\section*{Office hours: the conductivity of neutral graphene in the terahertz range}

\textbf{Lecturer.} Fields vary as $e^{-i\omega t}$ with $\omega>0$, the electron charge is $-e$ with $e>0$, and energies are measured from the Dirac point. The sheet has spin and valley degeneracy 4 and bands $\pm E$ with $E=\hbar v|\mathbf k|$. With $f(\varepsilon)$ the Fermi function, $m=\mu/(k_BT)$ and $x=\hbar\omega/(2k_BT)$, we want to derive
\begin{equation}
\mathrm{Re}\,\sigma_{\rm inter}=\sigma_0\,\frac{\sinh x}{\cosh x+\cosh m},\qquad \sigma_0=\frac{e^2}{4\hbar},
\label{inter}
\end{equation}
\begin{equation}
\sigma_{\rm intra}=B\,\frac{i}{\omega+i\gamma},\qquad B=\frac{2e^2k_BT}{\pi\hbar^2}\ln\!\left(2\cosh\frac m2\right),
\label{intra}
\end{equation}
where $\gamma$ is the momentum relaxation rate, and
\begin{equation}
\int_0^\infty\mathrm{Re}\,\sigma_{\rm intra}\,d\omega=\int_0^\infty\left(\sigma_0-\mathrm{Re}\,\sigma_{\rm inter}\right)d\omega .
\label{sum}
\end{equation}

\textbf{Student.} Why the difference from $\sigma_0$ in the last line? A conservation law should fix the total area.

\textbf{Lecturer.} For unbounded cones the interband conductivity tends to $\sigma_0$ at high frequency, so its area diverges. The difference converges. Equation \eqref{sum} says that the area missing from the interband part reappears in the Drude peak.

\subsection*{First route: transition rates and a kinetic equation}

\textbf{Lecturer.} Near one Dirac point take $H=v\,\boldsymbol\tau\cdot(\hbar\mathbf k+e\mathbf A)$, with Pauli matrices $\tau_x,\tau_y$ acting on the two sublattices. The other valley gives the same contribution. Let the field be $\mathcal E_0\cos\omega t$ along $x$. From $\mathcal E=-\partial A/\partial t$ we get $A=-(\mathcal E_0/\omega)\sin\omega t$, so the absorbing part of the perturbation has strength $ev\mathcal E_0/(2\omega)$ times $\tau_x$.

\textbf{Student.} Which transitions does $\tau_x$ allow?

\textbf{Lecturer.} Vertical ones, since the field is uniform. For $\mathbf k$ at angle $\theta$ to the $x$ axis the eigenvectors are $(1,\pm e^{i\theta})/\sqrt2$, and
\begin{equation}
\langle +|\tau_x|-\rangle=-i\sin\theta .
\end{equation}
The angular average of the squared modulus is $1/2$. Absorption minus stimulated emission brings in the occupation difference
\begin{equation}
F(E)=f(-E)-f(E).
\end{equation}
The sum over states is
\begin{equation}
4\int\frac{d^2k}{(2\pi)^2}=\frac{2}{\pi\hbar^2v^2}\int_0^\infty E\,dE\,\langle\cdots\rangle_\theta .
\label{states}
\end{equation}
Fermi's golden rule then gives the absorbed power per area,
\begin{equation}
P=\frac{2}{\pi\hbar^2v^2}\int_0^\infty E\,dE\;\frac12\,\hbar\omega\,\frac{2\pi}{\hbar}\left(\frac{ev\mathcal E_0}{2\omega}\right)^2\delta(2E-\hbar\omega)\,F(E).
\end{equation}
The delta function sets $E=\hbar\omega/2$ and contributes a factor $1/2$. Hence
\begin{equation}
P=\frac{e^2\mathcal E_0^2}{8\hbar}\,F\!\left(\frac{\hbar\omega}{2}\right).
\end{equation}
Comparing with $P=\frac12\mathrm{Re}\,\sigma_{\rm inter}\,\mathcal E_0^2$ gives $\mathrm{Re}\,\sigma_{\rm inter}=\sigma_0F(\hbar\omega/2)$.

\textbf{Student.} The velocity has gone. I expected faster electrons to absorb more.

\textbf{Lecturer.} The squared coupling grows as $v^2$, and the density of states in \eqref{states} falls as $1/v^2$. The product contains neither. To finish, write the Fermi functions as hyperbolic tangents:
\begin{equation}
F\!\left(\frac{\hbar\omega}{2}\right)=\frac12\left[\tanh\frac{x+m}{2}+\tanh\frac{x-m}{2}\right]=\frac{\sinh x}{\cosh x+\cosh m}.
\end{equation}
That is \eqref{inter}.

\textbf{Student.} You have left out motion within a band.

\textbf{Lecturer.} It needs a separate equation. In each band, with $f_0$ the equilibrium occupation, let
\begin{equation}
\frac{\partial f}{\partial t}-\frac{e\mathcal E}{\hbar}\frac{\partial f}{\partial k_x}=-\gamma(f-f_0).
\end{equation}
Since $\partial f_0/\partial k_x=\hbar v_xf_0'$, with the prime an energy derivative, the linear solution is
\begin{equation}
\delta f=\frac{e\mathcal E\,v_xf_0'}{\gamma-i\omega}.
\end{equation}
The current is $-e$ times the sum of $v_x\delta f$ over both bands. In either band $v_x^2$ averages to $v^2/2$, so
\begin{equation}
\sigma_{\rm intra}=\frac{e^2}{\pi\hbar^2}\,\frac{1}{\gamma-i\omega}\int_0^\infty E\left[-f'(E)-f'(-E)\right]dE .
\end{equation}

\textbf{Student.} At neutrality the net charge is zero. Shouldn't the electron and hole currents cancel?

\textbf{Lecturer.} The charge enters once in the force and once in the current, so each band contributes with $e^2$ and the two currents add. Integration by parts shows it:
\begin{equation}
\int_0^\infty\left[f(E)+1-f(-E)\right]dE=k_BT\left[\ln(1+e^m)+\ln(1+e^{-m})\right]=2k_BT\ln\!\left(2\cosh\frac m2\right).
\label{log}
\end{equation}
Both logarithms are positive. With $1/(\gamma-i\omega)=i/(\omega+i\gamma)$ this is \eqref{intra}.

\textbf{Student.} So far the two parts come from unrelated calculations. What makes their areas match?

\textbf{Lecturer.} In this route we integrate and compare. The Drude side is
\begin{equation}
\int_0^\infty\frac{B\gamma}{\omega^2+\gamma^2}\,d\omega=\frac{\pi B}{2}=\frac{e^2k_BT}{\hbar^2}\ln\!\left(2\cosh\frac m2\right),
\end{equation}
independent of $\gamma$. For the interband side use $d\omega=(2k_BT/\hbar)\,dx$ and
\begin{equation}
\int_0^\infty\left(1-\frac{\sinh x}{\cosh x+\cosh m}\right)dx=\lim_{X\to\infty}\left[X-\ln\frac{\cosh X+\cosh m}{1+\cosh m}\right]=2\ln\!\left(2\cosh\frac m2\right).
\end{equation}
Multiplying by $2k_BT\sigma_0/\hbar$ gives the same area, which proves \eqref{sum}. As $T\to0$, $2k_BT\ln(2\cosh(m/2))\to|\mu|$, and both areas become $e^2|\mu|/(2\hbar^2)$. That is $\sigma_0$ times the Pauli-blocked interval $0<\omega<2|\mu|/\hbar$.

\subsection*{Second route: precession of the pseudospin}

\textbf{Student.} I'm not satisfied. Matching two integrals afterwards checks the law but doesn't explain it.

\textbf{Lecturer.} Then let one equation of motion produce both parts. For each $\mathbf k$ let $\mathbf s$ be the expectation value of $\boldsymbol\tau$, including $\tau_z$, summed over the occupied states. The Hamiltonian makes it precess:
\begin{equation}
\hbar\,\dot{\mathbf s}=2v(\hbar\mathbf k+e\mathbf A)\times\mathbf s .
\end{equation}
Let $\mathbf n$ be the unit vector along $\mathbf k$. The upper state has pseudospin $+\mathbf n$ and the lower $-\mathbf n$, so before the field acts $\mathbf s_0=-F(E)\,\mathbf n$. With $\mathbf A=A\hat{\mathbf x}$, the linear equation is
\begin{equation}
\hbar\,\delta\dot{\mathbf s}=2E\,\mathbf n\times\delta\mathbf s-2evAF\sin\theta\,\hat{\mathbf z}.
\end{equation}

\textbf{Student.} Can that be solved without choosing a band?

\textbf{Lecturer.} Yes. Put $\delta\mathbf s=a\,\mathbf t+b\,\hat{\mathbf z}$ with $\mathbf t=(-\sin\theta,\cos\theta,0)$. The $\mathbf t$ component gives $b=i\hbar\omega a/(2E)$, and the $z$ component then gives
\begin{equation}
a=\frac{4E\,evA\,F\sin\theta}{4E^2-\hbar^2\omega^2}.
\end{equation}
The current operator is $-\partial H/\partial A=-ev\tau_x$, and $\delta s_x=-a\sin\theta$. Using \eqref{states} up to a cutoff energy $\Lambda$, the cones give
\begin{equation}
J_\Lambda=\frac{e^2A}{\pi\hbar^2}\int_0^\Lambda\frac{4E^2F}{4E^2-\hbar^2\omega^2}\,dE
=\frac{e^2A}{\pi\hbar^2}\left[\int_0^\Lambda F\,dE+\int_0^\Lambda\frac{\hbar^2\omega^2F}{4E^2-\hbar^2\omega^2}\,dE\right].
\label{cones}
\end{equation}

\textbf{Student.} The first integral grows with $\Lambda$. Are you about to drop an infinity because it is inconvenient?

\textbf{Lecturer.} No, the crystal's periodicity fixes what must be added. Consider a filled lower band in a static uniform $A$. Its energy is the sum of $E_-(\mathbf k+e\mathbf A/\hbar)$ over the Brillouin zone. A shift of $\mathbf k$ merely relabels the terms, so the energy does not depend on $A$ and the current vanishes. For that band $F=1$, and the cones contribute $e^2A\Lambda/(\pi\hbar^2)$. The states outside the cones must therefore contribute $-e^2A\Lambda/(\pi\hbar^2)$.

\textbf{Student.} That was for a static field and a filled band. We have neither.

\textbf{Lecturer.} So I state a premise: $\hbar\omega$, $k_BT$ and $|\mu|$ are far below $\Lambda$. The outside states then keep their occupation and their static response. Adding their current to \eqref{cones} turns $\int F\,dE$ into $-\int(1-F)\,dE$, and $\Lambda$ can go to infinity. Since $\mathcal E=i\omega A$,
\begin{equation}
\sigma=\frac{e^2}{\pi\hbar^2}\,\frac{i}{\omega}\int_0^\infty(1-F)\,dE-\frac{ie^2\omega}{\pi}\int_0^\infty\frac{F\,dE}{4E^2-\hbar^2(\omega+i0)^2},
\label{both}
\end{equation}
where $+i0$ expresses a field switched on slowly from zero.

\textbf{Student.} Now show me the two parts.

\textbf{Lecturer.} The second term has its pole at $E=\hbar\omega/2$. The imaginary part of $1/[4E^2-\hbar^2(\omega+i0)^2]$ is
\begin{equation}
\pi\,\delta(4E^2-\hbar^2\omega^2)=\frac{\pi}{4\hbar\omega}\,\delta\!\left(E-\frac{\hbar\omega}{2}\right),
\end{equation}
so the real part of the term is $\sigma_0F(\hbar\omega/2)$, which is \eqref{inter} for Fermi occupations. The first term describes a current accelerated by the field, $\dot J=B\mathcal E$, with
\begin{equation}
B=\frac{e^2}{\pi\hbar^2}\int_0^\infty(1-F)\,dE .
\label{B}
\end{equation}
Adding friction $-\gamma J$ to the right-hand side replaces $i/\omega$ by $i/(\omega+i\gamma)$. Inserting the Fermi function gives \eqref{intra}, by the integral evaluated in \eqref{log}.

\textbf{Student.} And the explanation you promised?

\textbf{Lecturer.} It is in \eqref{B}. The quantity $1-F(E)$ measures how far the transition at $\hbar\omega=2E$ is blocked, and its integral is the Drude coefficient. With $\omega=2E/\hbar$,
\begin{equation}
\int_0^\infty\sigma_0\left[1-F\!\left(\frac{\hbar\omega}{2}\right)\right]d\omega=\frac{e^2}{2\hbar^2}\int_0^\infty(1-F)\,dE=\frac{\pi B}{2}.
\end{equation}
No Fermi function was needed. The balance holds for any isotropic occupation for which the integral converges.

\subsection*{Neutral graphene at terahertz frequencies}

\textbf{Student.} Now set $\mu=0$. Does the sheet absorb $\pi\alpha$ at 1 THz?

\textbf{Lecturer.} Let us check. For a free-standing sheet in vacuum at normal incidence, put $z=\sigma/(\varepsilon_0c)$. Continuity of the tangential electric field and the jump of the magnetic field give a transmitted amplitude $1/(1+z/2)$. The absorbed fraction is
\begin{equation}
\mathcal A=\frac{\mathrm{Re}\,z}{|1+z/2|^2},
\end{equation}
which is $\mathrm{Re}\,z$ to first order in $z$. With $\sigma_0$ this is $e^2/(4\hbar\varepsilon_0c)=\pi\alpha$, or 2.29 percent. At neutrality, however, \eqref{inter} reduces to
\begin{equation}
\mathrm{Re}\,\sigma_{\rm inter}=\sigma_0\tanh\frac{\hbar\omega}{4k_BT}.
\end{equation}
The interband part therefore gives $\pi\alpha$ in the limit $\hbar\omega\gg k_BT$. At 300 K, $k_BT$ is 25.9 meV, and at 1 THz the hyperbolic tangent equals 0.0400.

\textbf{Student.} So the sheet is nearly transparent there?

\textbf{Lecturer.} You have forgotten the Drude peak. Take an assumed relaxation rate $\gamma$ of 10 ps$^{-1}$. In this model $\mathrm{Re}\,\sigma_{\rm intra}$ at 1 THz is 4.97 times $\sigma_0$, larger than the interband part.

This comparison of the Drude and interband parts at 1 THz is extended to other frequencies in the figure, which shows both real parts in units of $\sigma_0$ on logarithmic axes, for $\mu=0$, $T=$ 300 K and $\gamma=$ 10 ps$^{-1}$. The Drude part is level at low frequency and then falls, while the interband part rises towards $\sigma_0$. Beyond their crossing the interband part is the larger one.

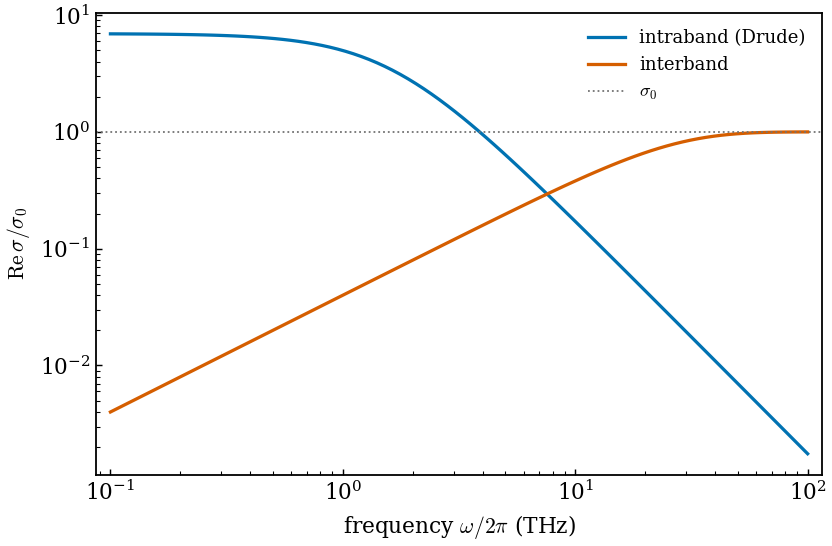

\textbf{Student.} Where does that weight come from, if there is no doping?

\textbf{Lecturer.} From thermal blocking. At $\mu=0$ the missing interband area is $\sigma_0$ times an angular-frequency interval $4k_BT\ln2/\hbar$, which corresponds to 17.3 THz in ordinary frequency. The interband conductivity reaches half of $\sigma_0$ at $\hbar\omega=2k_BT\ln3$, or 13.7 THz. The Drude peak holds the area lost around and below that frequency, plus the tail above it.

\subsection*{What each route assumes}

\textbf{Student.} Which premises do the routes share?

\textbf{Lecturer.} Independent electrons, linear isotropic cones with degeneracy 4, a spatially uniform field, and a response linear in that field.

\textbf{Student.} And where do they differ?

\textbf{Lecturer.} The first route assumes that interband transitions follow the golden rule with sharp levels, and that motion within each band obeys a kinetic equation with one energy-independent rate $\gamma$. It treats the two processes separately and adds them. It needs no cutoff, because each of its integrals converges.

The second route assumes coherent precession, so both processes come from one equation. It needs the periodicity of the full band and a cutoff far above $\hbar\omega$, $k_BT$ and $|\mu|$. Friction is added afterwards, to the accelerated current alone.

\textbf{Student.} Then the value of $\gamma$ is an input to both.

\textbf{Lecturer.} Yes. It sets the width of the Drude peak, while the area $\pi B/2$ does not depend on it.